\section*{Do constraint forces enter the pressure, and how large is their term for rigid water?}

\textbf{Question.} I am writing a molecular dynamics code for rigid three-site water (SPC/E) at 1 g/cm$^3$ and 300 K. The two O--H distances and the H--H distance are held by Lagrange multipliers. I compute the pressure from $PV=(2\mathit{K}+W)/3$, with $K$ the kinetic energy of all atoms and $W$ the virial of the intermolecular forces. Now suppose I switch those forces off. Each of my $N$ molecules has three translational and three rotational degrees of freedom, so $\langle 2\mathit{K}\rangle=6Nk_BT$, and my formula gives $PV=2Nk_BT$, twice the ideal-gas value.

Constraint forces do no work, so I left them out of $W$. Do they belong there? If so, how do I get their virial from the multipliers, why does it repair the ideal gas, and how much pressure am I missing in the liquid?

\section*{Answer}

They belong in $W$. For free molecules their virial is minus twice the rotational kinetic energy, which removes your factor of two. In the liquid it contains a second term, from the intermolecular forces. I derive this once from the equations of motion and once from the partition function.

\subsection*{Conventions and the multiplier formula}

Take $N$ identical rigid molecules of mass $M$, made of classical point masses $m_i$ at positions $\mathbf r_i$. Molecule $I$ has its centre of mass at $\mathbf R_I$, and $\mathbf s_i=\mathbf r_i-\mathbf R_I$ for each of its sites, so that $\sum_{i\in I}m_i\mathbf s_i=0$. The kinetic energy therefore splits as
\begin{equation}
K=K_{\rm cm}+K_{\rm rot},\qquad K_{\rm cm}=\tfrac12\sum_I M\dot{\mathbf R}_I^2,\qquad K_{\rm rot}=\tfrac12\sum_i m_i\dot{\mathbf s}_i^2 .
\end{equation}
A molecule has $\nu$ rotational degrees of freedom: $\nu=2$ if it is linear and $\nu=3$ if it is not.

The centres of mass are confined by hard walls to a cube of side $L$ and volume $V=L^3$, centred on the origin. The wall force $\mathbf G_I$ on a molecule is shared among its sites in proportion to their masses:
\begin{equation}
m_i\ddot{\mathbf r}_i=\mathbf F_i+\mathbf f_i^c+\frac{m_i}{M}\mathbf G_I .
\label{eq:newton}
\end{equation}
Here $\mathbf F_i=-\nabla_iU$, with $U$ a smooth potential energy that is bounded below. The constraint forces $\mathbf f_i^c$ are ideal: they do no work in a rigid translation or rotation of a molecule, and so they sum to zero on each molecule. Define
\begin{equation}
W_f=\sum_i\mathbf r_i\cdot\mathbf F_i,\qquad
W_c=\sum_i\mathbf r_i\cdot\mathbf f_i^c=\sum_i\mathbf s_i\cdot\mathbf f_i^c,\qquad
S=\sum_i\mathbf s_i\cdot\mathbf F_i .
\label{eq:defs}
\end{equation}

Let constraint $k$ hold sites $a$ and $b$ at the distance $d_k$. With $\mathbf r_{ab}=\mathbf r_a-\mathbf r_b$, my sign convention is
\begin{equation}
\sigma_k=\mathbf r_{ab}^2-d_k^2=0,\qquad \mathbf f_i^c=-\sum_k\lambda_k\nabla_i\sigma_k .
\end{equation}
This constraint exerts $-2\lambda_k\mathbf r_{ab}$ on $a$ and $+2\lambda_k\mathbf r_{ab}$ on $b$, so a positive $\lambda_k$ means a tension $2\lambda_kd_k$. Its power is $-2\lambda_k\mathbf r_{ab}\cdot\dot{\mathbf r}_{ab}$, which vanishes because the distance is fixed. Its virial is $-2\lambda_k\mathbf r_{ab}\cdot\mathbf r_{ab}$, which vanishes just when the tension does. Summing over the constraints gives
\begin{equation}
W_c=-2\sum_k\lambda_kd_k^2 .
\label{eq:mult}
\end{equation}
The multipliers follow from inserting \eqref{eq:newton} into $\ddot\sigma_k=0$. The wall force drops out, since it gives $a$ and $b$ the same acceleration:
\begin{equation}
\sum_l\Bigl(\sum_i\frac{\nabla_i\sigma_k\cdot\nabla_i\sigma_l}{m_i}\Bigr)\lambda_l
=2\dot{\mathbf r}_{ab}^2+\sum_i\frac{\nabla_i\sigma_k\cdot\mathbf F_i}{m_i} .
\label{eq:linear}
\end{equation}
The matrix on the left is a Gram matrix. It is invertible when the constraint gradients are linearly independent, as they are for a diatomic molecule and for a non-collinear triangle.

\subsection*{Derivation 1: equations of motion and the virial theorem}

\textbf{The constraint virial at one instant.} For one molecule consider
\begin{equation}
J=\sum_{i\in I}m_i\mathbf s_i^2=\frac1M\sum_{i<j}m_im_j\mathbf r_{ij}^2 ,
\label{eq:J}
\end{equation}
where the second sum runs over its pairs of sites. The two forms agree because $\mathbf r_{ij}=\mathbf s_i-\mathbf s_j$ and $\sum m_i\mathbf s_i=0$. All distances in a rigid molecule are fixed, so $J$ is constant and
\begin{equation}
0=\tfrac12\ddot J=\sum_{i\in I}m_i\dot{\mathbf s}_i^2+\sum_{i\in I}m_i\mathbf s_i\cdot\ddot{\mathbf s}_i .
\end{equation}
In the last sum we may replace $\ddot{\mathbf s}_i$ by $\ddot{\mathbf r}_i$, because the difference is $\ddot{\mathbf R}_I\cdot\sum m_i\mathbf s_i=0$. Now insert \eqref{eq:newton}. The wall force again multiplies $\sum m_i\mathbf s_i$ and disappears. Adding up all molecules gives $0=2\mathit{K}_{\rm rot}+S+W_c$, that is,
\begin{equation}
W_c=-2\mathit{K}_{\rm rot}-S .
\label{eq:instant}
\end{equation}
For free molecules $\mathbf F_i=0$, and $W_c=-2\mathit{K}_{\rm rot}$ at every instant.

One case can be solved by hand and compared with your multipliers. Let a free triangular molecule spin at angular speed $\omega$ about the normal to its plane. The constraint forces are then the centripetal forces $-m_i\omega^2\mathbf s_i$. Since $m_i\mathbf s_i=\sum_j m_im_j\mathbf r_{ij}/M$, the multiplier of the pair $ij$ is
\begin{equation}
\lambda_{ij}=\frac{m_im_j\omega^2}{2M}.
\end{equation}
Equations \eqref{eq:mult} and \eqref{eq:J} turn this into $W_c=-J\omega^2$. As $J$ is the moment of inertia about that normal, this is $-2\mathit{K}_{\rm rot}$.

\textbf{The pressure.} Let $\Gamma=\sum_im_i\mathbf r_i\cdot\dot{\mathbf r}_i$. By \eqref{eq:newton},
\begin{equation}
\dot\Gamma=2\mathit{K}+W_f+W_c+\sum_I\mathbf R_I\cdot\mathbf G_I .
\end{equation}
Every force that accelerates a site appears here, whether it does work or not. The walls bound the positions. Energy conservation, with $U$ bounded below, bounds the velocities. Hence $\Gamma$ is bounded, and the long-time average of $\dot\Gamma$, written with an overbar, is zero.

A wall force points along the inward normal of a face at distance $L/2$ from the origin, so $\mathbf R_I\cdot\mathbf G_I=-(L/2)|\mathbf G_I|$. Define $P$ as the mean total force on the walls divided by their area $6L^2$. The wall term then averages to $-(L/2)\,6L^2P=-3PV$, and
\begin{equation}
3PV=\overline{2\mathit{K}+W_f+W_c}.
\label{eq:clausius}
\end{equation}
This is your formula with $W=W_f+W_c$. Substituting \eqref{eq:instant} cancels the rotational energy:
\begin{equation}
3PV=\overline{2\mathit{K}_{\rm cm}+W_f-S}.
\label{eq:molecular}
\end{equation}

\textbf{The temperature.} Draw the initial conditions from the canonical distribution at temperature $T$. This distribution is stationary, so the ensemble mean of a time average equals the canonical average $\langle\cdots\rangle$. The energy $K_{\rm cm}$ is quadratic in $3\mathit{N}$ momenta, and $K_{\rm rot}$ is quadratic in the $\nu N$ momenta conjugate to the orientation angles. The equipartition theorem gives $\langle2\mathit{K}_{\rm cm}\rangle=3Nk_BT$ and $\langle2\mathit{K}_{\rm rot}\rangle=\nu Nk_BT$, so
\begin{equation}
\langle W_c\rangle=-\nu Nk_BT-\langle S\rangle .
\label{eq:mean}
\end{equation}
For free molecules $W_f=S=0$. Then $W_c$ averages $-2k_BT$ per linear and $-3k_BT$ per nonlinear molecule, and
\begin{equation}
PV=\tfrac13\bigl[(3+\nu)Nk_BT-\nu Nk_BT\bigr]=Nk_BT .
\label{eq:ideal}
\end{equation}
Without $W_c$ the same formula gives $\tfrac53Nk_BT$ for linear molecules and $2Nk_BT$ for nonlinear ones.

\subsection*{Derivation 2: free energy as a function of molecular size}

This route starts again from \eqref{eq:newton} and \eqref{eq:defs}. It identifies $W_c$ as the force conjugate to the size of the molecules and obtains its mean, and the pressure, by differentiating a partition function.

\textbf{Size as a coordinate.} Multiply every molecule's dimensions by a common factor $\gamma$, with $\gamma=1$ the actual size:
\begin{equation}
\mathbf r_i=\mathbf R_I+\gamma\,\mathsf D(\theta_I)\,\mathbf b_i .
\end{equation}
The $\mathbf b_i$ are body-frame positions with $\sum_{i\in I}m_i\mathbf b_i=0$, and $\mathsf D$ is the rotation matrix for the $\nu$ orientation angles $\theta_I$. A site's velocity has a translational, a dilational and a rotational part. The cross terms with translation vanish in the kinetic energy because $\sum m_i\mathbf b_i=0$. The dilational and rotational parts are perpendicular because $\mathsf D\mathbf b_i$ has constant length. The Lagrangian is therefore
\begin{equation}
\mathcal L=\sum_I\Bigl[\tfrac12M\dot{\mathbf R}_I^2+\tfrac12\dot\gamma^2\sum_{i\in I}m_i\mathbf b_i^2+\tfrac12\gamma^2\,\dot\theta_I^{\mathsf T}g(\theta_I)\,\dot\theta_I\Bigr]-U ,
\end{equation}
where $g$ is the $\nu\times\nu$ mass matrix of rotation at $\gamma=1$.

Project \eqref{eq:newton} on the displacement $\partial\mathbf r_i/\partial\gamma=\mathbf s_i/\gamma$. The wall forces contribute nothing, and the constraint forces contribute the generalized force $W_c/\gamma$. Lagrange's equation for $\gamma$ reads
\begin{equation}
\frac{d}{dt}\frac{\partial\mathcal L}{\partial\dot\gamma}-\frac{\partial\mathcal L}{\partial\gamma}=\frac{W_c}{\gamma}.
\end{equation}
For rigid molecules $\dot\gamma=0$ at all times, so the first term vanishes and $\gamma$ is a parameter. Pass to the Hamiltonian in the remaining coordinates $q=(\mathbf R_I,\theta_I)$ and their momenta $p=(\mathbf p_I,p_{\theta I})$:
\begin{equation}
H=\sum_I\Bigl[\frac{\mathbf p_I^2}{2M}+\frac{p_{\theta I}^{\mathsf T}\,g^{-1}p_{\theta I}}{2\gamma^2}\Bigr]+U .
\end{equation}
A Legendre transformation reverses the sign of the derivative with respect to a parameter, so
\begin{equation}
W_c=-\gamma\Bigl(\frac{\partial\mathcal L}{\partial\gamma}\Bigr)_{q,\dot q}=\gamma\Bigl(\frac{\partial H}{\partial\gamma}\Bigr)_{q,p}.
\end{equation}
Let $\beta=1/k_BT$, $Z\propto\int dq\,dp\,e^{-\beta H}$ and $A=-k_BT\ln Z$. Differentiating under the integral gives $\partial A/\partial\gamma=\langle\partial H/\partial\gamma\rangle$, and hence
\begin{equation}
\langle W_c\rangle=\gamma\Bigl(\frac{\partial A}{\partial\gamma}\Bigr)_{V,T}.
\label{eq:conjugate}
\end{equation}
The mean constraint virial is the reversible work of enlarging the molecules, per unit increase of $\ln\gamma$.

\textbf{The partition function.} The momentum integrals are Gaussian. For each molecule, translation gives $(2\pi M/\beta)^{3/2}$ and rotation gives $(2\pi/\beta)^{\nu/2}\gamma^\nu\sqrt{\det g}$. Write $\mathbf R_I=V^{1/3}\mathbf u_I$, with $\mathbf u_I$ in a fixed unit cube. Then
\begin{equation}
Z=C\,\beta^{-N(3+\nu)/2}\,V^N\gamma^{\nu N}\,Y,\qquad
Y=\int\prod_I\Bigl(d^3u_I\,d^\nu\theta_I\sqrt{\det g(\theta_I)}\Bigr)e^{-\beta U},
\label{eq:Z}
\end{equation}
with $C$ independent of $\beta$, $V$ and $\gamma$. The power of $\beta$ in front comes from the momenta, and applying $-\partial/\partial\beta$ to its logarithm gives $\langle2\mathit{K}\rangle=(3+\nu)Nk_BT$.

At fixed $\mathbf u_I$ and $\theta_I$ we have $\gamma\,\partial\mathbf r_i/\partial\gamma=\mathbf s_i$, so $\gamma\,\partial U/\partial\gamma=-S$. Equations \eqref{eq:conjugate} and \eqref{eq:Z} now give
\begin{equation}
\langle W_c\rangle=-\nu Nk_BT+\Bigl\langle\gamma\frac{\partial U}{\partial\gamma}\Bigr\rangle=-\nu Nk_BT-\langle S\rangle ,
\end{equation}
in agreement with \eqref{eq:mean}. Here the integer $\nu$ arises as the power of molecular size in the rotational partition function.

\textbf{The pressure.} Define $P=-\partial A/\partial V$ at fixed $\gamma$ and $T$. A change of volume moves the centres, $3\mathit{V}\,\partial\mathbf r_i/\partial V=\mathbf R_I$, and leaves the molecular size alone. Scaling the box and the molecules together scales every $\mathbf r_i$, so
\begin{equation}
3\mathit{V}\frac{\partial U}{\partial V}+\gamma\frac{\partial U}{\partial\gamma}=-W_f .
\label{eq:scaling}
\end{equation}
Thus $3\mathit{V}\,\partial U/\partial V=S-W_f$, and \eqref{eq:Z} gives
\begin{equation}
3PV=3Nk_BT+\langle W_f-S\rangle=\langle2\mathit{K}+W_f+W_c\rangle .
\label{eq:thermo}
\end{equation}
The last equality uses the values of $\langle2\mathit{K}\rangle$ and $\langle W_c\rangle$ just found. For $U=0$ the integral $Y$ is a constant, so $\langle W_c\rangle=-\nu Nk_BT$ and $PV=Nk_BT$, which is \eqref{eq:ideal}.

Subtracting \eqref{eq:conjugate} from \eqref{eq:thermo} shows what your expression measures:
\begin{equation}
\langle2\mathit{K}+W_f\rangle=-3\mathit{V}\frac{\partial A}{\partial V}-\gamma\frac{\partial A}{\partial\gamma}.
\end{equation}
It is the response to inflating the box and the molecules together. Adding $W_c$ removes the inflation of the molecules.

\subsection*{What each route assumes}

\textbf{Both} use classical point masses, rigid molecules and ideal constraint forces. The velocities in $K$ must satisfy the constraints, $\mathbf r_{ab}\cdot\dot{\mathbf r}_{ab}=0$. Neither route uses the form of $\sigma_k$, so both cover linear molecules of more than two sites held by any ideal constraints. That form enters in \eqref{eq:mult} and \eqref{eq:linear}. With $\sigma_k=|\mathbf r_{ab}|-d_k$ the multiplier is the tension itself, and \eqref{eq:mult} becomes $W_c=-\sum_k\lambda_kd_k$.

\textbf{Derivation 1} adds its premises in three stages.
\begin{itemize}
\item The identity \eqref{eq:instant} needs the equations of motion and no ensemble. It holds for each molecule at each instant, in or out of equilibrium. A thermostat force $-\xi m_i\dot{\mathbf r}_i$ leaves it unchanged, because it adds $-\xi\dot J/2=0$ per molecule to $S$.
\item The pressure \eqref{eq:clausius} needs the walls, bounded motion and the existence of the time averages. Here $P$ is a mechanical force per area. By \eqref{eq:molecular}, free molecules obey $3PV=\overline{2\mathit{K}_{\rm cm}}$ however much rotational energy they carry.
\item The values $-2k_BT$ and $-3k_BT$ need equipartition, supplied here by canonical initial conditions.
\end{itemize}

\textbf{Derivation 2} assumes the canonical distribution, with the measure $dq\,dp$ of the rigid molecules, for all its averages. It also needs a finite $Z$ that can be differentiated under the integral. Its $P$ is a thermodynamic derivative, and no time average is taken.

The second route needs no wall force, so it extends to a periodic box. Let $U$ be a sum of pair potentials with no explicit dependence on $V$, and keep each molecule unbroken when forming $\mathbf s_i$. Every pair separation $\mathbf r_{ij}$, including its lattice translation, scales uniformly when box and molecules are scaled together. Equations \eqref{eq:scaling} and \eqref{eq:thermo} then hold with $W_f=\sum\mathbf r_{ij}\cdot\mathbf F_{ij}$, summed once over each interacting pair, where $\mathbf F_{ij}$ is the force on $i$ from $j$.

\subsection*{The size of your missing term}

With number density $n=N/V$ and $\nu=3$, the term to be added to your pressure is
\begin{equation}
\Delta P=\frac{\langle W_c\rangle}{3\mathit{V}}=-nk_BT-\frac{\langle S\rangle}{3\mathit{V}}.
\label{eq:missing}
\end{equation}
Take site masses of 15.999 amu for O and 1.008 amu for H. At 1 g/cm$^3$ the number density is 33.4 nm$^{-3}$, and at 300 K the product $nk_BT$ is 138 MPa. With the forces switched off, your formula gives 277 MPa, and $W_c$ brings it down to 138 MPa.

The first term of \eqref{eq:missing} keeps this value in the liquid, since it contains neither the geometry nor the potential. The second term depends on the forces on the sites and is not fixed by $n$ and $T$.

A solvable model shows that the second term can be the larger one. Put independent neutral molecules, whose site charges give a dipole moment $\boldsymbol\mu$, in a uniform field $\mathbf E$. For each molecule $U=-\boldsymbol\mu\cdot\mathbf E$ and $W_f=S=\boldsymbol\mu\cdot\mathbf E$. The cosine of the angle between dipole and field has the weight $e^{x\cos\vartheta}$ on $[-1,1]$, with $x=\mu E/k_BT$, so $\langle S\rangle=Nk_BT(x\coth x-1)$. Equation \eqref{eq:mean} gives
\begin{equation}
\langle W_c\rangle=-Nk_BT\,(2+x\coth x).
\end{equation}
Equation \eqref{eq:conjugate} gives the same, because the dipole scales with $\gamma$ and $Y\propto[\sinh(\gamma x)/(\gamma x)]^N$. For an assumed $x$ of 10, the force term is 3.00 times the rotational term, and at your density and temperature the omission raises the computed pressure by 554 MPa. This figure belongs to the field model, whose true pressure stays $nk_BT$ because $W_f=S$.

The reduced field $x$ is varied in the plot, which shows the excess pressure $-\Delta P$ caused by omitting $W_c$ in this model, together with its two terms, at 1 g/cm$^3$ and 300 K. The rotational term stays at 138 MPa for every field. The force term starts from zero, overtakes it at $x\approx4.0$ and then grows almost linearly.

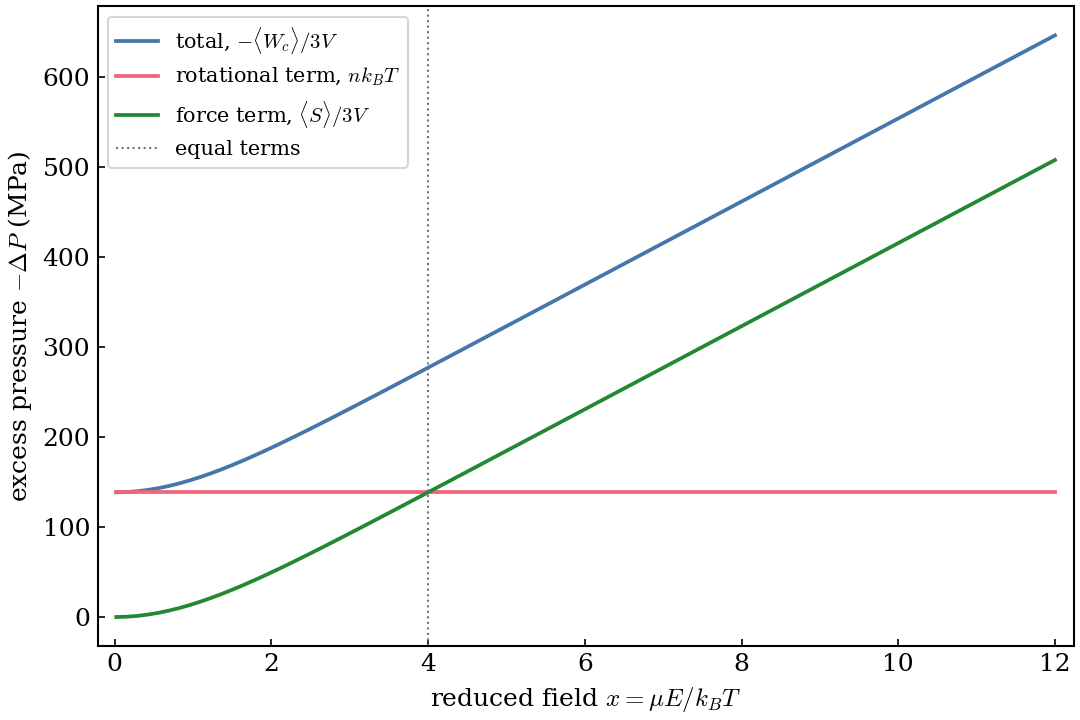

For your liquid, the rotational term accounts for an excess of 138 MPa in the computed pressure, and $\langle S\rangle$ has to come from the simulation. Adding $-2\sum_k\lambda_kd_k^2$ to $W$ at each step includes both terms.